Cover the legend. Silicon, described by the classical Stillinger–Weber potential, is compressed along [111]. With the strain held fixed, its two sublattices are then shifted against each other. The threefold axis along the stress survives, so the three optical modes form one singlet and one degenerate pair. Which line is the pair? And why does the splitting vanish where the lines cross, although the crystal is still sheared?

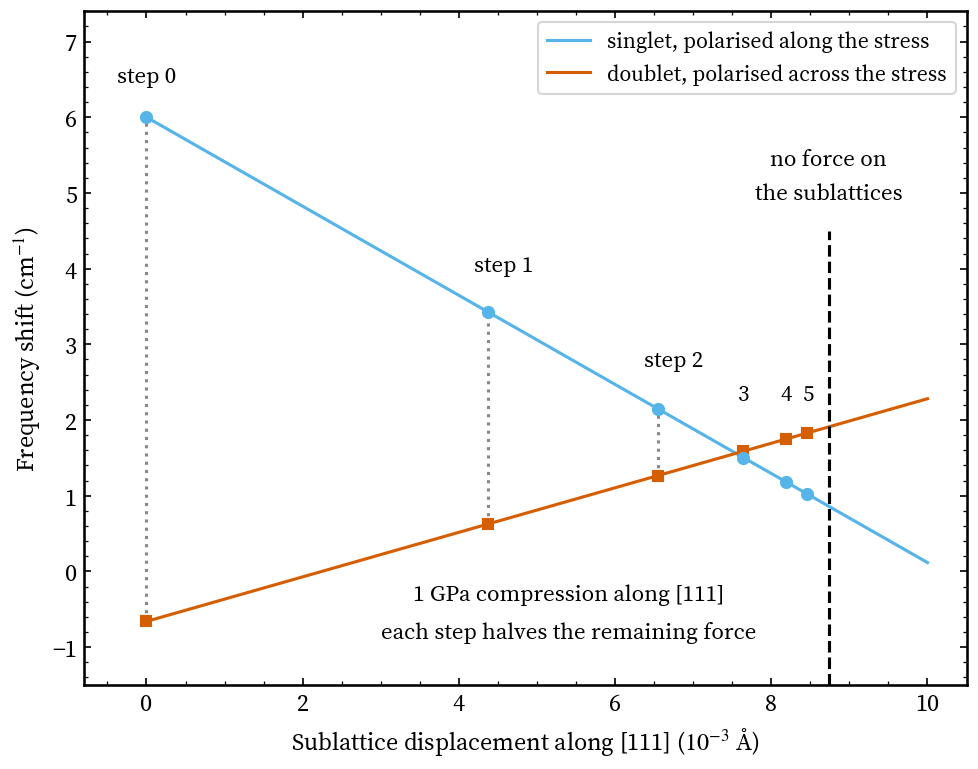

**Line of reasoning**

Start with the slopes. Between displacements 0 and 10, the blue line falls by about 5.9 cm⁻¹, while the orange line rises by about half as much. To first order, the sublattice displacement only couples vibrations along different cubic axes. It leaves the sum of the three squared frequencies unchanged and so, for small shifts, the sum of the three shifts. The falls and rises must therefore cancel, which works only if orange counts twice. Orange is the doublet.

The left edge offers a check. The mean shift there is $(6.0-2\times0.7)/3\approx1.5$ cm⁻¹. This mean must hold all the way across, and where the lines meet, all three modes must lie at it. Read the height of the crossing and compare.

Now look at where the crossing lies relative to the dashed line. The sublattices still feel a force there, and the shear is still present, so cubic symmetry has not returned. The splitting vanishes because two contributions cancel: shear at undisplaced sublattices puts the singlet on top, and the displacement pushes it down. No symmetry protects this triple degeneracy, and the remaining force drives the sublattices past it.

At rest, on the dashed line, a splitting exists again, with the levels in the opposite order to that at step 0. This final order belongs to the model; in measured silicon under the same compression, the singlet lies above the doublet.